# Absorption and the Yoneda peak of a rough metal film

A metal film, thick enough to count as semi-infinite, fills $z<h(\mathbf R)$. Its absorption is changed while everything else stays fixed. How does the diffuse X-ray intensity at the critical exit angle respond?

## The cross section

Take scalar waves with time factor $e^{-i\omega t}$, wavenumber $k=2\pi/\lambda$ and refractive index given by $n^2=1-2\delta+2i\beta$. Define $\alpha_c=\sqrt{2\delta}$, $b=\beta/\delta$ and, for small grazing angles, $x=\alpha/\alpha_c$. Matching value and slope at a flat surface gives the transmitted wave $Te^{-ik\alpha_c wz}$, with

$$T=\frac{2x}{x+w},\qquad w=\sqrt{x^2-1+ib},\qquad \operatorname{Re}w,\ \operatorname{Im}w\ge0.$$

The contrast in scattering length density is $\Delta\rho=k^2(1-n^2)/4\pi=k^2\delta(1-ib)/2\pi$.

Use the first-order distorted-wave Born approximation (DWBA), assuming that the transmitted waves for incidence ($i$) and exit ($f$) can be continued through the rough layer. The roughness then scatters with amplitude

$$-\Delta\rho\,T_iT_f\int d^2R\;e^{-i\mathbf q_\parallel\cdot\mathbf R}\,\frac{e^{-iq_th}-1}{-iq_t},$$

where $\mathbf q_\parallel$ is the lateral wavevector transfer and $q_t=k\alpha_c(w_i+w_f)$ the normal transfer inside the metal.

Let $h$ be Gaussian with zero mean, variance $\sigma^2$ and correlation $C(R)=\langle h(\mathbf R)h(0)\rangle$. For an illuminated area $A$ much wider than the correlation length, the variance of the amplitude is the diffuse cross section:

$$\frac{d\sigma}{d\Omega}=A|\Delta\rho|^2|T_i|^2|T_f|^2S,$$

$$S=\frac{e^{-\sigma^2\operatorname{Re}q_t^2}}{|q_t|^2}\int d^2R\,\left[e^{|q_t|^2C(R)}-1\right]e^{-i\mathbf q_\parallel\cdot\mathbf R}.$$

## Reason first

**Predict: where is $|T|^2$ largest without absorption?**

It rises as $4x^2$ up to $x=1$, then falls toward 1. The value 4, reached at $\alpha_i=\alpha_c$ or $\alpha_f=\alpha_c$, produces the two Yoneda wings.

**Predict: does doubling $\beta$ halve the critical value?**

At $x=1$, $w=(1+i)\sqrt{b/2}$, so

$$Y\equiv|T(\alpha_c)|^2=\frac{4}{1+\sqrt{2b}+b}.$$

Doubling $b$ increases the denominator less than twofold, so $Y$ falls by less than half. The initial loss, $4-Y\simeq4\sqrt{2b}$, follows the square root of the absorption.

**Predict: does the maximum stay at $\alpha_c$?**

Differentiation gives $d\ln|T|^2/dx=2[1/x-\operatorname{Re}(1/w)]$, which equals $2(1-1/\sqrt{2b})$ at $x=1$. For $0<b<1/2$ this slope is negative, so $|T|^2$ peaks below $\alpha_c$.

## Then calculate

Take a model metal with assumed parameters $\delta$ = 5 × 10⁻⁵, reference absorption $\beta_0$ = 5 × 10⁻⁶, $\sigma$ = 0.5 nm and $C=\sigma^2e^{-R^2/\xi^2}$ with $\xi$ = 50 nm. Expanding the exponential and integrating term by term gives

$$S=\frac{\pi\xi^2e^{-\sigma^2\operatorname{Re}q_t^2}}{|q_t|^2}\sum_{m=1}^\infty\frac{(|q_t|\sigma)^{2m}}{m\,m!}\,e^{-q_\parallel^2\xi^2/4m}.$$

Set $\lambda$ = 0.15 nm, $\alpha_i=2\alpha_c$ and $\alpha_f=\alpha_c$ = 10 mrad. In the plane of incidence, $q_\parallel=k(\alpha_i^2-\alpha_f^2)/2$. At $\beta_0$ the model gives $A^{-1}d\sigma/d\Omega$ = 0.992 sr⁻¹, and $|T|^2$ peaks at $x$ = 0.951.

**Predict each intensity ratio from $Y$ alone, then compare with the last column.**

| $\beta/\beta_0$ | $Y$ | Predicted ratio $Y/Y(\beta_0)$ | Full cross-section ratio |
|---|---|---|---|
| 0 | 4 | 1.55 | 1.57 |
| 1/2 | 2.93 | 1.13 | 1.13 |
| 1 | 2.59 | 1 | 1 |
| 2 | 2.18 | 0.844 | 0.862 |
| 4 | 1.74 | 0.674 | 0.760 |

**Predict: why does the last row fall less than $Y$ suggests?**

The product $|T_i|^2S$ stays between 0.981 and 1.02 times its reference value in every row. The contrast $|\Delta\rho|^2\propto1+b^2$, however, grows by 15% when $\beta$ is quadrupled. The exit transmission therefore sets the sign of all four changes, while the added contrast offsets part of the damping.

Compared with the prediction from $Y$ alone, the full cross section shows nearly the same square-root drop at weak absorption, but then levels off and rises again beyond the range of the table, while $Y$ keeps falling. The plot shows both against $\beta/\beta_0$, each divided by its value at $\beta_0$, with $\alpha_i=2\alpha_c$, $\alpha_f=\alpha_c$ and all other parameters fixed. Multiplying $Y$ by the contrast $|\Delta\rho|^2\propto1+b^2$ closes almost all of the gap.

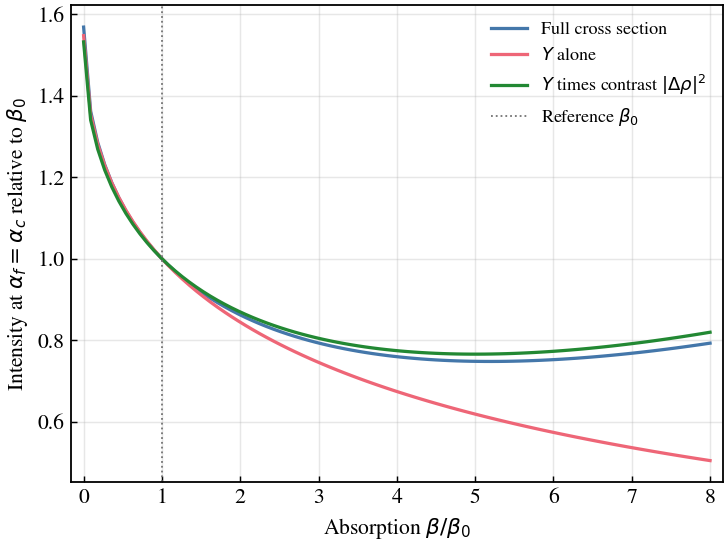

